# Fastest growth needs an unsaturated dose

Dear colleague,

Your Al₂O₃ recipe grows fastest when each precursor dose stops short of saturation. How far short depends on one ratio of times.

**Premises.** A dose of length $t$ adds the thickness $G(1-e^{-t/\tau})$. The rest of the cycle, purges and co-reactant step together, takes a fixed time $t_0>0$ and restores the same starting surface. The growth rate is then

$$R(t)=\frac{G(1-e^{-t/\tau})}{t+t_0}.$$

**Dimensional analysis.** With $x=t/\tau$ and $p=t_0/\tau$, $R\tau/G=(1-e^{-x})/(x+p)$. The best $x$ therefore depends on $p$ alone. $G$ scales the rate linearly, whether small or large, and leaves the best dose unchanged.

**The optimum.** Differentiation gives

$$\frac{d}{dx}\frac{1-e^{-x}}{x+p}=\frac{e^{-x}(1+x+p-e^{x})}{(x+p)^2}.$$

The bracket equals $p>0$ at $x=0$ and falls steadily to $-\infty$, so there is one maximum, at

$$e^{x_*}=1+x_*+p .$$

Put $u=-(1+p+x_*)$. Then $ue^u=-e^{-1-p}$ with $u<-1$, which selects the lower real Lambert branch:

$$\frac{t_*}{\tau}=x_*=-1-p-W_{-1}\!\left(-e^{-1-p}\right).$$

The unreacted fraction is $e^{-x_*}>0$, and the best rate is

$$R_*=\frac{G}{\tau}e^{-x_*}=\frac{G}{t_0+t_*+\tau}.$$

**Small $p$ (short $t_0$ or long $\tau$).** Expanding $e^{x_*}-1-x_*=p$ gives $x_*^2/2+x_*^3/6+\dots=p$, hence

$$t_*=\sqrt{2t_0\tau}-\frac{t_0}{3}+\dots,\qquad R_*=\frac{G}{\tau}\left(1-\sqrt{2p}+\frac{4p}{3}+\dots\right).$$

**Large $p$ (long $t_0$ or short $\tau$).** Iterating $x_*=\ln(1+p+x_*)$ gives

$$t_*=\tau\ln(1+p)\left(1+\frac{1}{1+p}+\dots\right),\qquad R_*=\frac{G}{t_0}\left(1-\frac{1+\ln p}{p}+\dots\right).$$

The unreacted fraction tends to $\tau/t_0$.

$p=t_0/\tau$ is varied in the figure, which shows the best dose $t_*/\tau$ in full and in the two-term estimates for small and large $p$; no other parameter enters. The small-$p$ estimate follows the full curve on the left and the large-$p$ estimate follows it on the right, while near $p=1$ both run somewhat below it.

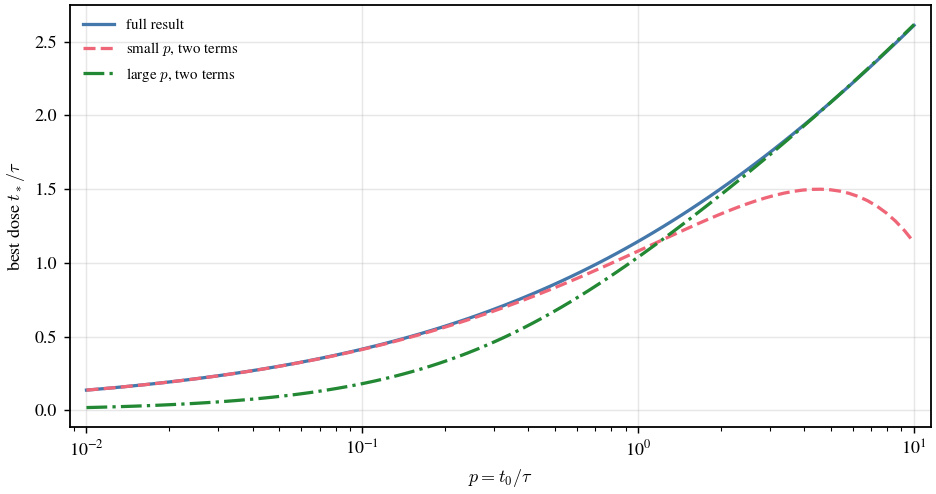

**Crossovers.** Since $p=e^{x_*}-1-x_*$ rises with $x_*$, the best dose passes half saturation at $p=1-\ln2=$ 0.307. Dose and overhead are equally long when $e^p=1+2p$, at $p=$ 1.26. Below that value the dose is the longer part of the cycle; above it, the overhead is.

**Numbers.** Take your overhead $t_0=$ 2 s, an assumed saturated gain $G=$ 0.1 nm and three assumed values of $\tau$. The estimate uses the two terms for $t_*$ above: large $p$ in the first two rows, small $p$ in the last.

| $\tau$ (s) | $p$ | $t_*$ (s) | estimate (s) | saturation (%) | $R_*$ (nm/min) |
|---|---|---|---|---|---|
| 0.02 | 100 | 0.0932 | 0.0932 | 99.1 | 2.84 |
| 0.2 | 10 | 0.522 | 0.523 | 92.7 | 2.20 |
| 20 | 0.100 | 8.32 | 8.28 | 34.0 | 0.198 |

For the middle row, dosing to a saturated fraction of 0.99 would take $\tau\ln[1/(1-0.99)]=$ 0.921 s. The optimum grows 8.4 % faster than that dose, and leaves 7.3 % of the saturated gain unused in each cycle. These are results of the model with its assumed $G$ and $\tau$; a measured saturation curve for your reactor would supply both.